# How the van der Waals plane of a molecule over jellium responds to changes

## Question and premises

A molecule of the process gas N₂, modelled as a polarizable point, sits at height $z$ above a jellium metal. I want the sign and size of the change in its dispersion attraction when I turn the molecule, soften it, widen the electron spill-out, compress the metal, warm it or coat it. For each change I first predict from the structure of the result and then calculate.

I use Gaussian units, so a polarizability is a volume. The positive background fills $z<0$, and the surface is uniform and isotropic in its plane. The interaction is the instantaneous Coulomb one. Both partners are in their ground states and respond linearly, and their charge densities do not overlap. The model molecule has no permanent moments, and I keep the energy to first order in its polarizability. Response functions are taken at imaginary frequency $i\xi$ with $\xi>0$.

## The plane as a weighted average

I define the surface response $g$ by its action on one Fourier component. An external potential $e^{qz}e^{i\mathbf q\cdot\boldsymbol\rho}$, with $\boldsymbol\rho$ the position in the plane, induces the potential $-g(q,i\xi)\,e^{-qz}e^{i\mathbf q\cdot\boldsymbol\rho}$ outside the solid. A unit charge at $\mathbf r'$ has the components $(2\pi/q)e^{-q|z-z'|}$, so it induces

$$G(\mathbf r,\mathbf r')=-\int\frac{d^2q}{2\pi q}\,g\,e^{i\mathbf q\cdot(\boldsymbol\rho-\boldsymbol\rho')}e^{-q(z+z')}.$$

A dipole $\mathbf p$ feels the reflected field $T\mathbf p$, where $T_{ij}=-\partial_i\partial'_jG$ at $\mathbf r'=\mathbf r$. The angular integral makes $T$ diagonal, with

$$T_{zz}=2T_{xx}=2T_{yy}=\int_0^\infty dq\,q^2g\,e^{-2qz}.$$

The second-order dispersion energy in its fluctuation–dissipation form is $E=-(\hbar/2\pi)\int_0^\infty d\xi\,\mathrm{tr}(\boldsymbol\alpha T)$. With $\alpha=(\alpha_{xx}+\alpha_{yy}+2\alpha_{zz})/4$ it becomes

$$E(z)=-\frac{\hbar}{\pi}\int_0^\infty d\xi\,\alpha(i\xi)\int_0^\infty dq\,q^2\,g(q,i\xi)\,e^{-2qz}.\tag{1}$$

The exponential selects $q$ of order $1/z$, so for large $z$ I expand

$$g=g_0(i\xi)\left[1+2qD(i\xi)+2q^2Q(i\xi)+\dots\right].$$

I write $\langle f\rangle=\int_0^\infty Wf\,d\xi\big/\int_0^\infty W\,d\xi$ for the average with the positive weight $W=\alpha g_0$, and I take the averages of the coefficients to be finite. Since $\int_0^\infty q^ne^{-2qz}dq=n!/(2z)^{n+1}$,

$$E=-\frac{C_3}{z^3}\left[1+\frac{3\langle D\rangle}{z}+\frac{6\langle Q\rangle}{z^2}+\dots\right],\qquad C_3=\frac{\hbar}{4\pi}\int_0^\infty\alpha g_0\,d\xi.\tag{2}$$

I compare this with $(z-z_v)^{-3}=z^{-3}(1+3z_v/z+6z_v^2/z^2+\dots)$. The two series agree through order $z^{-4}$ if

$$E\simeq-\frac{C_3}{(z-z_v)^3},\qquad z_v=\langle D\rangle=\frac{\int_0^\infty\alpha g_0D\,d\xi}{\int_0^\infty\alpha g_0\,d\xi}.\tag{3}$$

Varying these expressions gives my rules for predicting a response:

$$\delta\ln C_3=\langle\delta\ln W\rangle,\qquad \delta z_v=\langle\delta D\rangle+\mathrm{cov}(D,\delta\ln W),\tag{4}$$

$$\delta\ln|E|=\delta\ln C_3+\frac{3\,\delta z_v}{z-z_v}\quad\text{at fixed }z.\tag{5}$$

Here $\mathrm{cov}(f,h)=\langle fh\rangle-\langle f\rangle\langle h\rangle$. The plane can therefore move because $D$ changes or because the weight shifts between frequencies. By Chebyshev's integral inequality, the covariance of a falling and a rising function of $\xi$ is negative, which fixes the sign of the second route when both $D$ and $\delta\ln W$ are monotonic in $\xi$.

## A surface for which I can derive D

I give the surface a local dielectric function $\varepsilon(z,i\xi)$ that equals the bulk value $\varepsilon_b$ below $z_1$ and 1 above $z_2$. The potential obeys $(\varepsilon\phi')'=q^2\varepsilon\phi$. The continuous ratio $Y=\varepsilon\phi'/(q\phi)$ then satisfies

$$Y'=q\left(\varepsilon-\frac{Y^2}{\varepsilon}\right),\qquad Y(z_1)=\varepsilon_b.$$

Matching to $\phi=e^{qz}-ge^{-qz}$ outside gives $g=e^{2qz_2}(Y-1)/(Y+1)$, with $Y$ taken at $z_2$. To first order in $q$ I may put $Y=\varepsilon_b$ on the right of the differential equation, and I find

$$g_0=\frac{\varepsilon_b-1}{\varepsilon_b+1},\qquad D=z_2+\frac{1}{\varepsilon_b^2-1}\int_{z_1}^{z_2}\left(\varepsilon-\frac{\varepsilon_b^2}{\varepsilon}\right)dz.\tag{6}$$

For the bulk I take the undamped Drude form $\varepsilon_b=1+\omega_p^2/\xi^2$. The electron density is $n=3/[4\pi(r_sa_0)^3]$, with $a_0$ the Bohr radius, and $\omega_p^2=4\pi ne^2/m$. With $\omega_s=\omega_p/\sqrt2$, which is proportional to $r_s^{-3/2}$, and $x=\xi/\omega_s$, this gives $g_0=1/(1+x^2)$.

I model the spill-out as a shelf of half the bulk density between $-d$ and $d$, which conserves the number of electrons. On the shelf $\varepsilon=(\varepsilon_b+1)/2$, and Eq. (6) gives

$$D=d\,\frac{\varepsilon_b(\varepsilon_b-1)}{(\varepsilon_b+1)^2}=\frac d2\,g_0(1+g_0).\tag{7}$$

So $D$ falls monotonically from $d$ at zero frequency to 0 at high frequency. Slow fluctuations are reflected at the outer face of the shelf and fast ones at the background edge, and $z_v$ lies between the two.

For the molecule I take one oscillator, $\alpha=\alpha_0\omega_a^2/(\omega_a^2+\xi^2)$, and define

$$r=\frac{\omega_a}{\omega_s},\qquad s=\frac{1}{1+r}=\frac{\omega_s}{\omega_s+\omega_a}.$$

The integrals I need follow from

$$\int_0^\infty\frac{dx}{(x^2+r^2)(x^2+b^2)}=\frac{\pi}{2rb(r+b)}\tag{8}$$

and its first two derivatives with respect to $b^2$ at $b=1$. They give $\langle g_0\rangle=(1+s)/2$ and $\langle g_0^2\rangle=(3+3s+2s^2)/8$, and hence

$$C_3=\frac{\alpha_0\hbar\omega_a\,s}{8},\qquad z_v=\frac{d}{16}\left(7+7s+2s^2\right).\tag{9}$$

Because $\partial s/\partial\ln\omega_s=-\partial s/\partial\ln\omega_a=s(1-s)$, the logarithmic slopes at fixed $\alpha_0$ and $d$ are

$$\frac{\partial\ln C_3}{\partial\ln\omega_a}=s,\qquad\frac{\partial\ln C_3}{\partial\ln\omega_s}=1-s,\qquad\frac{\partial\ln z_v}{\partial\ln\omega_s}=-\frac{\partial\ln z_v}{\partial\ln\omega_a}=\eta,\tag{10}$$

$$\eta=s(1-s)\,\frac{7+4s}{7+7s+2s^2}.$$

For $0<s<1$ the product $s(1-s)$ is at most 1/4 and the fraction is below 1, so $0<\eta<1/4$.

## The starting point

My stand-in for sodium is a jellium with an assumed $r_s$ = 4 and an assumed shelf half-width $d$ = 1 Å. My stand-in for N₂ has an assumed orientation-averaged polarizability $\alpha_0$ = 2 Å³ and an assumed $\hbar\omega_a$ = 20 eV. All results below belong to this model.

These values give $\hbar\omega_s$ = 4.17 eV, $s$ = 0.172 and $\eta$ = 0.133. Equation (9) yields $C_3$ = 0.862 eV Å³ and $z_v$ = 0.517 Å. I compare energies at the height $z$ = 20 Å, where Eq. (3) gives $E$ = −0.117 meV.

## Change 1: I turn the molecule

I let the polarizability along the axis exceed that across it by an assumed fraction $\kappa$ = 0.4 of the mean, with the same frequency dependence for both. The axis is held at an angle $\theta$ to the surface normal.

**Prediction.** The normal component counts twice in $\alpha$, so the upright molecule is attracted more strongly than the flat one. Turning multiplies $W$ by a constant. A constant has no covariance with $D$, so by Eq. (4) the plane stays where it is, and the energy changes by the same fraction at every height.

**Calculation.** Rotating the tensor gives

$$\alpha(\theta)=\alpha\left[1+\frac{\kappa}{6}P_2(\cos\theta)\right],$$

where $P_2$ is the Legendre polynomial and $\alpha$ is the orientation average. Relative to that average, $C_3$ and the attraction change by 6.67 % for the upright molecule and by −3.33 % for the flat one.

## Change 2: I soften the molecule

I halve $\omega_a$ at fixed $\alpha_0$.

**Prediction.** The polarizability drops at every nonzero $\xi$, so $C_3$ falls. In the variable $\xi/\omega_a$, the coefficient $C_3$ is $\omega_a$ times an integral that grows when $\omega_a$ is lowered, because $g_0$ is then sampled at lower frequencies. The loss is therefore less than half.

For the plane, $\delta D=0$ and

$$\delta\ln W=\frac{2\xi^2}{\omega_a^2+\xi^2}\,\delta\ln\omega_a.$$

The fraction rises with $\xi$ while $D$ falls, so their covariance is negative. With $\delta\ln\omega_a<0$ the plane moves outward, although I have done nothing to the metal. The two terms of Eq. (5) have opposite signs.

**Calculation.** Now $s$ = 0.294. The coefficient $C_3$ changes by −14.7 %, and the plane moves outward by 0.0603 Å. At my height the loss in $C_3$ outweighs the shift, and the attraction changes by −13.9 %. The reference plane is thus a property of the pair: two molecules with different $\omega_a$ have different planes over the same surface.

## Change 3: I widen the spill-out

I double $d$ at fixed bulk density.

**Prediction.** The weight contains the bulk response and the molecule, neither of which changes, so $C_3$ stays fixed. By Eq. (7), $D$ doubles at each frequency, and so does $z_v$. The attraction grows even though no electron has been added. Equation (5), with $\delta z_v$ equal to the original $z_v$, estimates the gain as 7.95 %.

**Calculation.** The plane moves to 1.03 Å, and Eq. (3) gives a gain of 8.40 %. Since this gain comes from the second term of Eq. (5), it decays as $1/z$ at large heights, whereas the fractional effect of turning the molecule persists.

## Change 4: I make the metal denser

I lower $r_s$ to an assumed 2, as a model of a denser contact or wiring metal. This multiplies $\omega_s$ by 2.83.

**Prediction.** The factor $g_0$ rises at every nonzero $\xi$, so $C_3$ grows. In the variable $x$, the coefficient $C_3$ is $\omega_s$ times an integral that shrinks as $\omega_s$ rises, so $C_3$ grows by a smaller factor than $\omega_s$.

The ratio $z_v/d$ is a function of $\omega_a/\omega_s$. At fixed $d$, a denser metal therefore acts on the plane as a softer molecule does and moves it outward. If the shelf contracts as the density rises, a second effect opposes the first. For $d\propto r_s^{\nu}$, Eq. (10) gives

$$\frac{d\ln z_v}{d\ln r_s}=\nu-\frac32\eta,\qquad\frac{d\ln C_3}{d\ln r_s}=-\frac32(1-s).\tag{11}$$

At the starting point the response of the plane changes sign at $\nu$ = 0.199. As a second case I assume that $d$ follows the Thomas–Fermi screening length, which is proportional to $r_s^{1/2}$. Since $3\eta/2<3/8<1/2$, compression then pulls the plane inward for every value of $s$.

**Calculation.** In both cases $s$ = 0.371, and $C_3$ grows by the factor 2.15. At fixed $d$ the plane moves outward to 0.617 Å. With the contracting shelf, $d$ = 0.707 Å and the plane moves inward to 0.436 Å. The attraction grows by 118 % and 112 %, respectively. The assumption about the shelf decides the direction in which the plane moves, while the growth of $C_3$ decides the sign of the energy change at this height.

## Change 5: I warm the metal

I raise the temperature by $\Delta T$ = 50 K from room temperature. I let temperature act through the density and keep the ground-state formula (1). For the expansion I use the compiled linear coefficient of sodium, $\lambda$ = 71 ppm/K (polycrystal mean at room temperature, listed by Wikipedia), held constant over the interval. At fixed electron number $r_s$ is multiplied by $1+\lambda\Delta T$, and I keep $\nu=1/2$.

**Prediction.** This is a small step in the direction opposite to Change 4, so $C_3$ falls and the plane moves outward. With $\delta\ln r_s\simeq\lambda\Delta T$, Eq. (11) predicts changes of −0.441 % in $C_3$ and 0.107 % in $z_v$. The shift of the plane contributes 0.00850 % to the attraction through Eq. (5). That is smaller in magnitude than the loss in $C_3$, so the attraction weakens.

**Calculation.** Evaluating Eq. (9) at the expanded density gives changes of −0.439 % in $C_3$ and 0.107 % in $z_v$. The attraction changes by −0.431 %.

## Change 6: I passivate the surface

I lay a local dielectric film of assumed thickness $t$ = 2 Å on top of the shelf, with

$$\varepsilon_f=1+\frac{\chi\,\omega_f^2}{\omega_f^2+\xi^2}.$$

I assume $\hbar\omega_f$ = 10 eV and compare film A, with an assumed $\chi$ = 1, to film B, with an assumed $\chi$ = 3.

**Prediction.** The film leaves $g_0$ and therefore $C_3$ unchanged. In Eq. (6) it raises $z_2$ by $t$ and adds one slice to the integral, so $D$ changes by

$$\Delta D=t+t\,\frac{\varepsilon_f^2-\varepsilon_b^2}{\varepsilon_f(\varepsilon_b^2-1)}.\tag{12}$$

In terms of $g_0$ the same change reads

$$g_0\,\Delta D=\frac t4\left[\left(1-\frac1{\varepsilon_f}\right)(1+g_0)^2+(\varepsilon_f-1)(1-g_0)^2\right].\tag{13}$$

Both terms in Eq. (13) are positive. The plane moves outward for either film, and at a fixed large height above the metal the attraction grows.

If I instead raise the molecule by $t$ to keep its gap to the outer surface, $z-z_v$ changes by $t-\Delta z_v$. The sign now depends on whether the plane moves by more or less than the thickness. At zero frequency $\Delta D=t(1-1/\varepsilon_f)$ is less than $t$, so a static estimate predicts weaker attraction for both films. By Eq. (12), however, $\Delta D$ exceeds $t$ wherever $\varepsilon_f>\varepsilon_b$. Both films have $\chi\omega_f^2>\omega_p^2$, so this happens above

$$\xi_c=\frac{\omega_p\,\omega_f}{\sqrt{\chi\omega_f^2-\omega_p^2}}.$$

For film A, $\hbar\xi_c$ = 7.29 eV, and 21 % of the weight lies above it. For film B the values are 3.62 eV and 46 %. Equation (13) increases with $\varepsilon_f$, so B moves the plane further and is the candidate for reversing the static prediction.

**Calculation.** I integrate Eq. (13) numerically with $\alpha$ to get $\Delta z_v=\langle\Delta D\rangle$. The last two columns give the first-order changes in attraction, $3\Delta z_v/z$ and $3(\Delta z_v-t)/z$, at $z$ = 100 Å.

| Film | Static $\Delta D/t$ | $\Delta z_v/t$ | $\Delta z_v$ (Å) | Fixed height (%) | Fixed gap (%) |
|---|---|---|---|---|---|
| A | 0.50 | 0.80 | 1.61 | 4.8 | −1.2 |
| B | 0.75 | 1.64 | 3.29 | 9.9 | 3.9 |

At fixed gap, film A weakens the attraction and film B strengthens it. For B the static estimate has the wrong sign, because the frequency average carries the plane outward by more than the thickness of the film.

How polarizable must the film be to strengthen the attraction at fixed gap? I plot $\Delta z_v/t$ from Eq. (13) against $\chi$, with $\hbar\omega_f$ = 10 eV and the starting metal and molecule, together with the static estimate $\chi/(1+\chi)$. The static curve stays below 1 for every $\chi$, whereas the frequency average crosses 1 between films A and B, and beyond that crossing the coating strengthens the attraction.

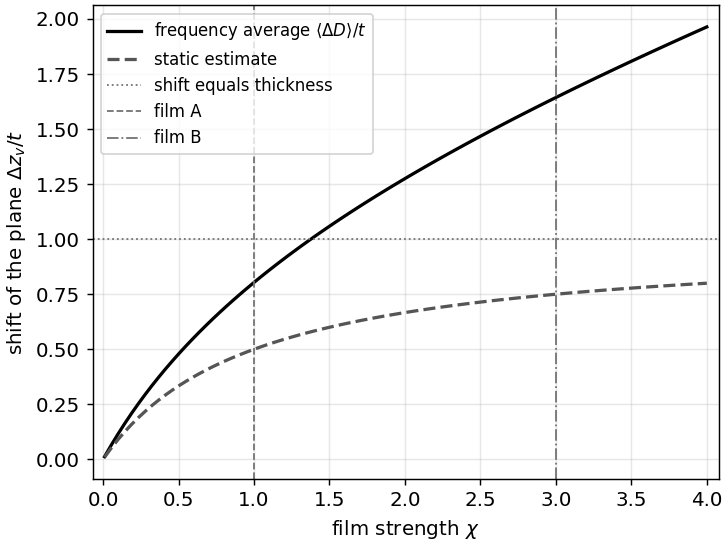

## Check against the full dependence on q

For the uncoated surface I can evaluate Eq. (1) without expanding in $q$. Across a uniform layer of thickness $h$, the equation for $Y$ carries a value $Y_0$ into

$$Y=\varepsilon\,\frac{Y_0+\varepsilon\tanh qh}{\varepsilon+Y_0\tanh qh}.$$

I apply this to the shelf, with $h=2d$, and abbreviate $u=e^{-4qd}$, $p=\sqrt{1-u}$ and $b_\pm^2=1\mp p/2$. Partial fractions give

$$g=e^{2qd}\sum_\pm\frac{1+u\pm p}{4\,(x^2+b_\pm^2)}.\tag{14}$$

Equation (8) does the frequency integral, which leaves, for $z>d$,

$$E=-\frac{\alpha_0\hbar\omega_a}{8}\int_0^\infty dq\,q^2e^{-2q(z-d)}\sum_\pm\frac{1+u\pm p}{b_\pm(r+b_\pm)}.\tag{15}$$

If Eq. (3) has the right plane, $z-(C_3/|E|)^{1/3}$ computed from Eq. (15) must approach $z_v$ at large $z$. At $z$ = 2000 Å it is 0.5173 Å, against $z_v$ = 0.5166 Å.

The table collects Changes 1 to 5. Its last two columns are the changes in attraction at $z$ = 20 Å, each measured from the starting value of the same formula.

| Case | $C_3$ (eV Å³) | $z_v$ (Å) | Eq. (3) (%) | Eq. (15) (%) |
|---|---|---|---|---|
| Start | 0.8619 | 0.5166 | 0 | 0 |
| Upright | 0.9194 | 0.5166 | 6.67 | 6.67 |
| Flat | 0.8332 | 0.5166 | −3.33 | −3.33 |
| $\omega_a$ halved | 0.7352 | 0.5770 | −13.9 | −14.0 |
| $d$ doubled | 0.8619 | 1.033 | 8.40 | 11.5 |
| Denser, $d$ fixed | 1.854 | 0.6169 | 118 | 118 |
| Denser, $d$ contracting | 1.854 | 0.4362 | 112 | 111 |
| Warmed | 0.8581 | 0.5172 | −0.431 | −0.427 |

The two formulas agree in sign for every change. To account for the differences in size, I expand Eq. (14) to second order in $q$. This returns Eq. (7) and gives

$$Q=d^2-g_0^2\,d\,(d-D).$$

By Eq. (2), the full attraction exceeds that of Eq. (3) by the leading fraction $6(\langle Q\rangle-z_v^2)/z^2$. This fraction is positive, because

$$Q-D^2=(d-D)\left[d(1-g_0^2)+D\right]\ge0$$

and $\langle D^2\rangle>\langle D\rangle^2$. At the starting point it is 0.96 %, and the direct comparison of Eqs. (15) and (3) gives 0.96 %. The leading fraction scales as $d^2/z^2$, so it quadruples when I double the shelf; the direct comparison then gives 3.8 %. That growth is why Eq. (3) underestimates the gain in Change 3.